Dear colleague,

The number of steps needed to minimise an orbital-free energy over the square root of the density is governed by a ratio of curvatures. I derive that ratio about a uniform density, show that it grows in proportion to the cutoff energy at short wavelength and to the square of the cell length at long wavelength, and evaluate it for a model of fcc aluminium.

\textbf{Premises.} I use atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$), so lengths are in bohr and energies in hartree. A periodic cubic cell of side $L$ and volume $\Omega=L^3$ holds $N$ electrons of density $\rho$ and a uniform positive background of density $\rho_0=N/\Omega$. The energy consists of a Thomas--Fermi term, a von Weizs\"acker term of weight $\lambda>0$, and the electrostatic energy:
\begin{equation}
E[\rho]=C\int\rho^{5/3}\,d^3r+\frac{\lambda}{8}\int\frac{|\nabla\rho|^2}{\rho}\,d^3r+\frac12\int(\rho-\rho_0)\,v\,d^3r,
\qquad C=\frac{3}{10}(3\pi^2)^{2/3}.
\label{energy}
\end{equation}
The potential $v$ has Fourier components $v_{\bf q}=4\pi\rho_{\bf q}/q^2$ for ${\bf q}\neq0$ and $v_{\bf 0}=0$. Exchange, correlation and the structure of the ions are left out of the model.

The variable is a real function $\phi>0$ with $\rho=\phi^2$. Fixing the electron number puts $\phi$ on a sphere,
\begin{equation}
\langle\phi,\phi\rangle=N,\qquad \langle f,g\rangle=\int f g\,d^3r ,
\label{sphere}
\end{equation}
and gradients and Hessians below refer to this inner product.

\textbf{The gradient.} A small change $\eta$ of $\phi$ changes the density by $2\phi\eta$ to first order. The energy therefore changes by $\langle G,\eta\rangle$ with $G=2\phi\,\delta E/\delta\rho$. Differentiating the constraint (\ref{sphere}) shows that an allowed change obeys $\langle\phi,\eta\rangle=0$. The gradient along the sphere is thus $G$ without its component along $\phi$:
\begin{equation}
g=G-\phi\,\frac{\langle\phi,G\rangle}{N}
=2\phi\left(\frac{\delta E}{\delta\rho}-\mu\right),\qquad
\mu=\frac1N\int\rho\,\frac{\delta E}{\delta\rho}\,d^3r .
\label{gradient}
\end{equation}
Where $g$ vanishes, $\phi>0$ implies $\delta E/\delta\rho=\mu$, so $\mu$ is then the Lagrange multiplier of the electron number.

To obtain $\delta E/\delta\rho$, insert $\nabla\rho=2\phi\nabla\phi$ in the second term of (\ref{energy}), which becomes $(\lambda/2)\int|\nabla\phi|^2d^3r$. Integration by parts, with no boundary term in a periodic cell, gives its derivative with respect to $\phi$ as $-\lambda\nabla^2\phi$. Division by $2\phi$ turns this into the derivative with respect to $\rho$. The electrostatic term is quadratic with a symmetric kernel, so its derivative is $v$. Together,
\begin{equation}
\frac{\delta E}{\delta\rho}=\frac53C\rho^{2/3}-\frac{\lambda}{2}\frac{\nabla^2\phi}{\phi}+v .
\label{potential}
\end{equation}
At the uniform density, $\phi_0=\sqrt{\rho_0}$ is constant and $v=0$. With $k_F=(3\pi^2\rho_0)^{1/3}$, equation (\ref{potential}) reduces to the constant
\begin{equation}
\mu_0=\frac53C\rho_0^{2/3}=\frac{k_F^2}{2}.
\label{mu}
\end{equation}
Hence $g=0$, and the uniform density is a stationary point.

\textbf{The Hessian on the sphere.} The curvature has to be taken along a path that keeps the electron number. Choose $\eta$ with $\langle\phi_0,\eta\rangle=0$ and $\langle\eta,\eta\rangle=N$, and set
\begin{equation}
\phi(\theta)=\phi_0\cos\theta+\eta\sin\theta .
\label{path}
\end{equation}
Its norm is $N$ for every $\theta$. At $\theta=0$ its first derivative is $\eta$ and its second derivative is $-\phi_0$. Write $E''$ for the unconstrained second derivative with respect to $\phi$. The chain rule, with $G=2\mu_0\phi_0$, gives
\begin{equation}
\left.\frac{d^2E}{d\theta^2}\right|_0=\langle\eta,E''\eta\rangle-\langle2\mu_0\phi_0,\phi_0\rangle
=\langle\eta,(E''-2\mu_0)\eta\rangle ,
\label{curvature}
\end{equation}
because $\langle\phi_0,\phi_0\rangle=\langle\eta,\eta\rangle$. The Hessian on the sphere is therefore $H=E''-2\mu_0$, acting on functions orthogonal to the constant $\phi_0$.

The three parts of $E''$ follow in turn.

First, the gradient term $(\lambda/2)\int|\nabla\phi|^2d^3r$ gives $-\lambda\nabla^2$, which multiplies a plane wave of wavevector ${\bf q}$ by $\lambda q^2$.

Second, the Thomas--Fermi integrand is $C\phi^{10/3}$. Its second derivative is $(70/9)C\phi_0^{4/3}$, which equals $7k_F^2/3$ because $C\rho_0^{2/3}=3k_F^2/10$. Subtracting $2\mu_0=k_F^2$ leaves $4k_F^2/3$.

Third, for $\phi=\phi_0+s\eta$ the charge disturbance is $2s\phi_0\eta+s^2\eta^2$. At order $s^2$ the electrostatic energy contains the first part alone, and its second derivative in $s$ multiplies each plane wave by $4\rho_0\times4\pi/q^2$.

All three parts are diagonal in plane waves, so the eigenvalues of $H$ are
\begin{equation}
h(q)=\lambda q^2+\frac43k_F^2+\frac{16\pi\rho_0}{q^2},\qquad q\neq0 .
\label{spectrum}
\end{equation}
The value $q=0$ is absent because that direction changes the electron number.

\textbf{The softest wavelength.} Completing the square gives
\begin{equation}
h(q)=h_*+\left(\sqrt\lambda\,q-\frac{4\sqrt{\pi\rho_0}}{q}\right)^2,\qquad
h_*=\frac43k_F^2+8\sqrt{\pi\lambda\rho_0}.
\label{square}
\end{equation}
The bracket increases with $q$ and passes through zero at $q_*$, where
\begin{equation}
q_*^4=\frac{16\pi\rho_0}{\lambda}.
\label{qstar}
\end{equation}
So $h$ falls below $q_*$, rises above it, and has the positive minimum $h_*$. The replacement $q\to q_*^2/q$ exchanges the first and last terms of (\ref{spectrum}), which yields the mirror relation
\begin{equation}
h(q_*^2/q)=h(q).
\label{mirror}
\end{equation}

\textbf{The condition number.} The cell admits ${\bf q}=(2\pi/L){\bf m}$ with integer vectors ${\bf m}\neq0$. The smallest length is $q_1=2\pi/L$. Let $q_c>q_*$ be the largest length kept, itself a member of the grid, and let $E_{\rm cut}=q_c^2/2$ be the cutoff for $\phi$. Since $h$ has a single minimum, its largest grid value lies at one of the two ends. With $h_s$ the smallest grid value,
\begin{equation}
\kappa=\frac{\max[h(q_1),h(q_c)]}{h_s}.
\label{kappa}
\end{equation}

At fixed $L$ and growing cutoff, $h(q_c)$ approaches $2\lambda E_{\rm cut}$, while $h_s$ stops changing because $h$ rises beyond $q_*$. At fixed $q_c$ and growing $L$, $h(q_1)$ approaches $4\rho_0L^2/\pi$, while the grid becomes dense around $q_*$ and $h_s$ tends to $h_*$. The two limiting laws are
\begin{equation}
\frac{\kappa}{E_{\rm cut}}\to\frac{2\lambda}{h_s}\quad(E_{\rm cut}\to\infty),\qquad
\frac{\kappa}{L^2}\to\frac{4\rho_0}{\pi h_*}\quad(L\to\infty).
\label{laws}
\end{equation}

The mirror relation tells which end governs a given cell. If $q_1<q_*$, then $h(q_1)$ exceeds $h(q_c)$ when the mirror point $q_*^2/q_1$ lies beyond $q_c$. If $q_1\geq q_*$, the short-wavelength end is at least as stiff. Both cases are covered by one statement: the long-wavelength end governs when
\begin{equation}
L>L_c=\frac{2\pi q_c}{q_*^2}.
\label{crossover}
\end{equation}

\textbf{What this costs in steps.} Let each step subtract $\alpha g$ from $\phi$ and then restore the norm. Close to $\phi_0$ the gradient is $H\eta$ to first order in the error $\eta$, and restoring the norm alters $\eta$ at higher order. Each error component is thus multiplied by $1-\alpha h(q)$. The largest magnitude of this factor occurs at an extreme eigenvalue, $h_s$ or $h_l=\kappa h_s$. It is smallest when $1-\alpha h_s=\alpha h_l-1$, since any other $\alpha$ enlarges one of the two. This gives $\alpha=2/(h_s+h_l)$ and the factor $(\kappa-1)/(\kappa+1)$ per step. Reducing every component at least $D$-fold takes the smallest integer $k$ satisfying
\begin{equation}
k\geq\frac{\ln D}{\ln[(\kappa+1)/(\kappa-1)]} .
\label{steps}
\end{equation}
For large $\kappa$ the right side tends to $(\kappa/2)\ln D$, so the step count inherits both laws in (\ref{laws}). If each Fourier component of $g$ is first divided by $h(q)$, the choice $\alpha=1$ makes every first-order factor zero, whatever the cutoff and cell length.

\textbf{Illustration: a model of fcc aluminium.} The given density parameter is $r_s=2.07$, with $4\pi r_s^3/3=1/\rho_0$. I assume 3 electrons per atom and $\lambda=1$. The cubic fcc cell of four atoms then has the edge $a=(4\times3/\rho_0)^{1/3}=7.64$ bohr, or 0.404 nm. Cells of $n\times n\times n$ such cubes have $L=na$ and contain $4n^3$ atoms. I also assume $q_c=8\times2\pi/a$, which lies on the grid of every one of these cells and corresponds to $E_{\rm cut}=21.6$ hartree, or 589 eV.

Equations (\ref{qstar}) and (\ref{square}) give $q_*=1.08$ bohr$^{-1}$ and $h_*=3.47$ hartree. The cutoff end has $h(q_c)=44.5$ hartree. The crossover length is $L_c=35.5$ bohr, which is 4.65 edges, so it falls between $n=4$ and $n=5$.

The softest grid vector is found from the values of $|{\bf m}|^2$ on either side of $(Lq_*/2\pi)^2$. For $n=4$ the integer $4\times7$ is passed over, because by Legendre's three-square theorem it is not a sum of three squares. The table lists the results, with $k$ from (\ref{steps}) for a chosen reduction $D=10000$.

\begin{center}
\begin{tabular}{cccccc}
$n$ & atoms & softest ${\bf m}$ & $h(q_1)$ (hartree) & $\kappa$ & $k$\\
\hline
1 & 4 & (1,1,0) & 3.82 & 12.7 & 59\\
4 & 256 & (5,1,1) & 33.2 & 12.8 & 59\\
5 & 500 & (5,3,3) & 51.2 & 14.7 & 68\\
10 & 4000 & (10,6,6) & 201 & 57.9 & 267
\end{tabular}
\end{center}

In the first two rows the cutoff end sets $\kappa$. Quadrupling $E_{\rm cut}$ in the four-atom cell multiplies $\kappa$ by 3.92, against 4 from the limiting law. In the last two rows the cell length sets $\kappa$. Doubling $L$ from 500 to 4000 atoms multiplies it by 3.93, again against a limiting factor of 4. For this model, then, enlarging the cell beyond the crossover raises the number of fixed-step iterations even though the cutoff stays the same.

The condition number $\kappa$ is plotted against the cell length for $r_s=2.07$ and $\lambda=1$, at the cutoff of the table and at four times that $E_{\rm cut}$; the curves take $h_*$ for the softest eigenvalue, the points the grid value $h_s$. Each curve is flat up to its crossover length, 4.65 edges for the lower cutoff and 9.31 for the higher. Beyond the second crossover the two coincide, since the cell length alone then sets the stiffest eigenvalue.

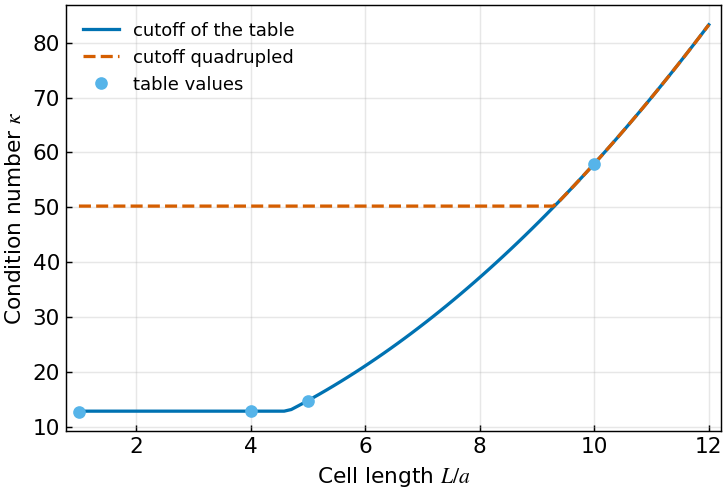

